# Suboxide disproportionation ratio in the Si/SiO₂ transition layer

Between silicon and its oxide lie silicon atoms with one, two or three oxygen neighbours. For an equilibrated network whose bonds are oxidised at random, subject to an energy penalty for each intermediate state, the three populations obey

$$
\frac{N_1N_3}{N_2^2}=\frac49\exp\left[-\frac{E_1+E_3-2E_2}{kT}\right].
$$

The oxygen chemical potential is absent from the right-hand side. The derivation below shows where the factor 4/9 comes from and why the chemical potential cancels under the premises of Section 1.

## 1. Conventions and premises

Each silicon atom has four bonds. A bond is either a direct Si–Si bond or an oxidised Si–O–Si bridge. The integer $n=0,\dots,4$ counts the oxygen neighbours of a silicon atom, and $N_n$ is the mean number of atoms with that count. The label Si$^{n+}$ means the same count, not an ionic charge. $T$ is the absolute temperature and $k$ is the Boltzmann constant.

The premises are:

1. **Local energies.** The energy of the network is a sum of terms $\varepsilon_n$, one for each silicon atom, and $\varepsilon_n$ depends on that atom's $n$ alone.
2. **Equilibrium.** The network exchanges oxygen with a reservoir at temperature $T$ and chemical potential $\mu$ per oxygen atom. The number of silicon atoms is fixed. Degrees of freedom other than the bond states contribute the same factor to every configuration.
3. **Separate branches.** Cutting the four bonds of a counted silicon atom leaves four branches with no connection to each other. The outermost bonds of the network are held free of oxygen.
4. **Equivalent bonds.** The four branches of each counted atom are statistically equivalent, and all counted atoms have the same surroundings.

Premises 3 and 4 state what "random bonds" means here: the four bonds of an atom influence each other through the energy of that atom, and no bond is preferred.

## 2. From total energies to penalties

The penalty $E_n$ is the energy of a silicon atom above the straight line that joins silicon ($n=0$) to its dioxide ($n=4$):

$$
E_n=\varepsilon_n-\varepsilon_0-\frac n4(\varepsilon_4-\varepsilon_0).
$$

It follows that $E_0=E_4=0$. Density-functional total energies enter the model through the $\varepsilon_n$.

Let $N_{\mathrm O}$ be the number of oxygen atoms. Every oxygen atom bridges two silicon atoms, so the sum of $n_i$ over all silicon atoms $i$ is $2N_{\mathrm O}$. Summing the definition over the $N_{\mathrm{Si}}$ silicon atoms gives

$$
E_{\mathrm{tot}}=N_{\mathrm{Si}}\varepsilon_0+uN_{\mathrm O}+\sum_iE_{n_i},
\qquad u=\frac{\varepsilon_4-\varepsilon_0}{2}.
$$

The first term is constant. The second depends on the amount of oxygen alone. The third depends on how the oxygen is distributed.

The combination of penalties in the final result does not depend on the choice of the straight line. In $E_1+E_3-2E_2$ the coefficient of the constant part is $1+1-2=0$, and that of the part linear in $n$ is $1+3-2\cdot2=0$. Therefore

$$
\Delta\equiv E_1+E_3-2E_2=\varepsilon_1+\varepsilon_3-2\varepsilon_2 .
$$

## 3. The weight of a configuration

By premise 2, a configuration has the grand-canonical weight $\exp[-(E_{\mathrm{tot}}-\mu N_{\mathrm O})/kT]$. Dropping the constant factor leaves

$$
W=z^{N_{\mathrm O}}\prod_i w_{n_i},\qquad
z=\exp\left(\frac{\mu-u}{kT}\right),\qquad
w_n=\exp\left(-\frac{E_n}{kT}\right).
$$

The chemical potential enters through $z$ and nowhere else.

## 4. One silicon atom and its four branches

Choose one counted silicon atom. Describe its bonds by $s_1,\dots,s_4$, where $s=0$ is a direct bond and $s=1$ an oxidised one, so that $n=s_1+s_2+s_3+s_4$.

For one branch, let $g_s$ be the sum of the weights of all its configurations when the bond to the chosen atom is in state $s$. The factor $z^s$ of that bond is included in $g_s$. The branches are separate, so for given bond states the sum over the rest of the network is a product of four branch sums. The branches are equivalent, so the same $g_0$ and $g_1$ serve for all four. The probability of a set of bond states is then

$$
P(s_1,s_2,s_3,s_4)\propto w_n\,g_1^n\,g_0^{4-n}
=g_0^4\,w_n\lambda^n,\qquad \lambda=\frac{g_1}{g_0}.
$$

The number $\lambda$ collects everything that the surroundings, including the reservoir, do to a bond of this atom.

**A small network in which $\lambda$ is explicit.** Take a central silicon atom with four silicon neighbours, and hold the other three bonds of each neighbour free of oxygen. If the bond to a neighbour is direct, the neighbour has $n=0$, and $g_0=w_0=1$. If it is oxidised, the neighbour has $n=1$, and $g_1=zw_1$. Hence

$$
\lambda=zw_1=\exp\left(\frac{\mu-u-E_1}{kT}\right).
$$

The sharing of each oxygen atom by two silicon atoms is included here: it puts the neighbour's penalty into $\lambda$.

## 5. Populations

The number of ways to choose $n$ oxidised bonds out of four is the binomial coefficient $\binom4n$, with the values 1, 4, 6, 4, 1. All choices with the same $n$ have the same weight. For $N$ counted atoms,

$$
N_n=\frac NZ\binom4n\lambda^n e^{-E_n/kT},\qquad
Z=\sum_{m=0}^4\binom4m\lambda^m e^{-E_m/kT}.
$$

The three intermediate populations are

$$
N_1=\frac{4N}{Z}\lambda e^{-E_1/kT},\quad
N_2=\frac{6N}{Z}\lambda^2e^{-E_2/kT},\quad
N_3=\frac{4N}{Z}\lambda^3e^{-E_3/kT}.
$$

## 6. The ratio

Multiply $N_1$ by $N_3$ and divide by $N_2^2$:

$$
\frac{N_1N_3}{N_2^2}
=\frac{4\cdot4}{6^2}\;
\frac{(N/Z)^2}{(N/Z)^2}\;
\frac{\lambda\,\lambda^3}{\lambda^4}\;
e^{-(E_1+E_3-2E_2)/kT}.
$$

The normalisation cancels because two populations stand above and two below. The factor $\lambda$ cancels because the oxygen counts agree, $1+3=2+2$. What remains is

$$
\boxed{\;K\equiv\frac{N_1N_3}{N_2^2}=\frac49\,e^{-\Delta/kT},\qquad
\Delta=E_1+E_3-2E_2\;}
$$

The chemical potential acts on the populations through $\lambda$, so it can shift $N_1$, $N_2$ and $N_3$ individually while $K$ stays unchanged.

If $\Delta=0$, the ratio is 4/9, the value for purely random bonds. A negative $\Delta$ raises $K$ and favours the pair Si$^{1+}$ and Si$^{3+}$ over two Si$^{2+}$. A positive $\Delta$ does the opposite. Solved for the energy, the result reads

$$
\Delta=-kT\ln\frac{9K}{4},
$$

so the ratio at a known temperature fixes this one combination of penalties, not the three penalties separately.

## 7. The same result as a reaction equilibrium

The ratio is the equilibrium constant of the disproportionation

$$
2\,\mathrm{Si}^{2+}\rightleftharpoons\mathrm{Si}^{1+}+\mathrm{Si}^{3+}.
$$

A minimum principle confirms this. Let $q_n=N_n/N$ be the equilibrium fractions of Section 5, and let $p_n$ be any positive fractions that sum to one. Gibbs' inequality states that $\sum_np_n\ln(p_n/q_n)\ge0$, with equality when $p_n=q_n$ for every $n$. Inserting $q_n$ and multiplying by $kT$ gives

$$
f-kT\ln\lambda\sum_n n\,p_n+kT\ln Z\ge0,\qquad
f=\sum_np_n\left[E_n+kT\ln\frac{p_n}{\binom4n}\right].
$$

Let the reaction advance by $\xi$ from equilibrium: $p_1$ and $p_3$ each grow by $\xi$, and $p_2$ falls by $2\xi$. The sum of the fractions and the mean oxygen count both stay fixed. The terms with $\lambda$ and $Z$ are constant along this path, so $f$ has its minimum at $\xi=0$. Its derivative is

$$
\frac{df}{d\xi}=\Delta+kT\ln\frac{(p_1/4)(p_3/4)}{(p_2/6)^2}.
$$

The constants from differentiating $p\ln p$ have cancelled, since $1+1-2=0$. Setting the derivative to zero gives

$$
\frac{36}{16}\,\frac{p_1p_3}{p_2^2}=e^{-\Delta/kT},
$$

which is the boxed result again.

## 8. What a composition gradient changes

Premise 4 matters in a transition layer, where one side is richer in oxygen than the other. Two separate effects can be derived.

**Unequal bonds on one atom.** Let two bonds of an atom point towards the silicon and have the branch ratio $a$, and let two point towards the oxide and have the branch ratio $b$. The factor $\binom4n\lambda^n$ is then replaced by the coefficient $c_n$ of $t^n$ in $(1+at)^2(1+bt)^2$:

$$
c_1=2(a+b),\qquad c_2=a^2+4ab+b^2,\qquad c_3=2ab(a+b).
$$

With $r=b/a$, the factor 4/9 becomes

$$
G(r)=\frac{c_1c_3}{c_2^2}=\frac{4r(1+r)^2}{(1+4r+r^2)^2}.
$$

Subtracting this from 4/9 and factorising gives

$$
\frac49-G(r)=\frac{4(1-r)^2(1+r+r^2)}{9(1+4r+r^2)^2}\ge0.
$$

Unequal bonds thus lower the ratio. If $r$ changes with the chemical potential, the ratio can change with it.

**Summing over different regions.** Suppose instead that premise 4 holds within each region $j$, but that $\lambda$ differs between regions. Each region has $N_1^{(j)}N_3^{(j)}=K\,(N_2^{(j)})^2$. The Cauchy–Schwarz inequality gives

$$
\sum_jN_1^{(j)}\sum_jN_3^{(j)}\ge
\left(\sum_j\sqrt{N_1^{(j)}N_3^{(j)}}\right)^2
=K\left(\sum_jN_2^{(j)}\right)^2 .
$$

The ratio of summed populations is therefore at least $K$. The boxed equality applies to populations counted at a common $\lambda$.

## 9. Numerical illustration at 900 °C

The temperature is $T=$ 1173.15 K, and $kT=$ 0.1011 eV. The penalties are assumed parameters of a model, in the role that density-functional energies play in Section 2: $E_1=$ 0.5 eV, $E_2=$ 0.5 eV and $E_3=$ 0.25 eV. The results below are those of the model.

The energy of disproportionation is

$$
\Delta=E_1+E_3-2E_2=−0.250\ \text{eV},
$$

and the ratio is

$$
K=\frac49\,e^{-\Delta/kT}=5.27.
$$

It is larger than 4/9 because $\Delta$ is negative.

To see the cancellation at work, take the central atom of the small network in Section 4, for three assumed values of $\mu-u$. The fractions follow from Section 5 with $\lambda=\exp[(\mu-u-E_1)/kT]$.

| $\mu-u$ (eV) | $\lambda$ | $N_1/N$ | $N_2/N$ | $N_3/N$ | $N_1N_3/N_2^2$ |
|---|---|---|---|---|---|
| 0.4 | 0.372 | 0.0100 | 0.00561 | 0.0165 | 5.27 |
| 0.5 | 1 | 0.0118 | 0.0177 | 0.140 | 5.27 |
| 0.6 | 2.69 | 0.00127 | 0.00512 | 0.109 | 5.27 |

The fractions change from row to row, and the last column does not. If equal numbers of atoms from the three rows are counted together, the ratio of the summed populations is 7.59, which is larger than $K$, in line with the inequality of Section 8.

Does the ratio stay fixed while the oxygen chemical potential shifts the individual populations? The plot shows the three fractions and $N_1N_3/N_2^2$ for the central atom of the small network against $\mu-u$, at 900 °C and with $E_1=$ 0.5 eV, $E_2=$ 0.5 eV and $E_3=$ 0.25 eV held fixed. Each fraction rises to a maximum and falls again, while the ratio stays level at 5.27.

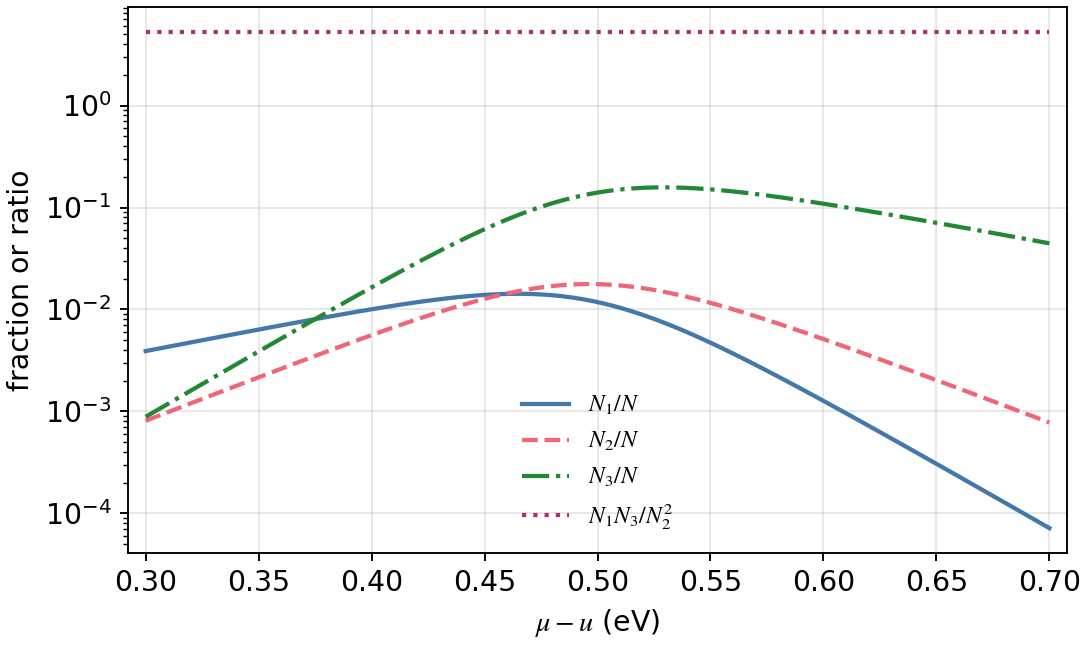

The exponential also shows how an error in the energies propagates. Raising $\Delta$ by 0.05 eV multiplies $K$ by $e^{-\delta/kT}=$ 0.610, where $\delta$ is that increase. At this temperature and with these assumed penalties, the equilibrated random-bond model gives $N_1N_3/N_2^2=$ 5.27, whatever the oxygen chemical potential.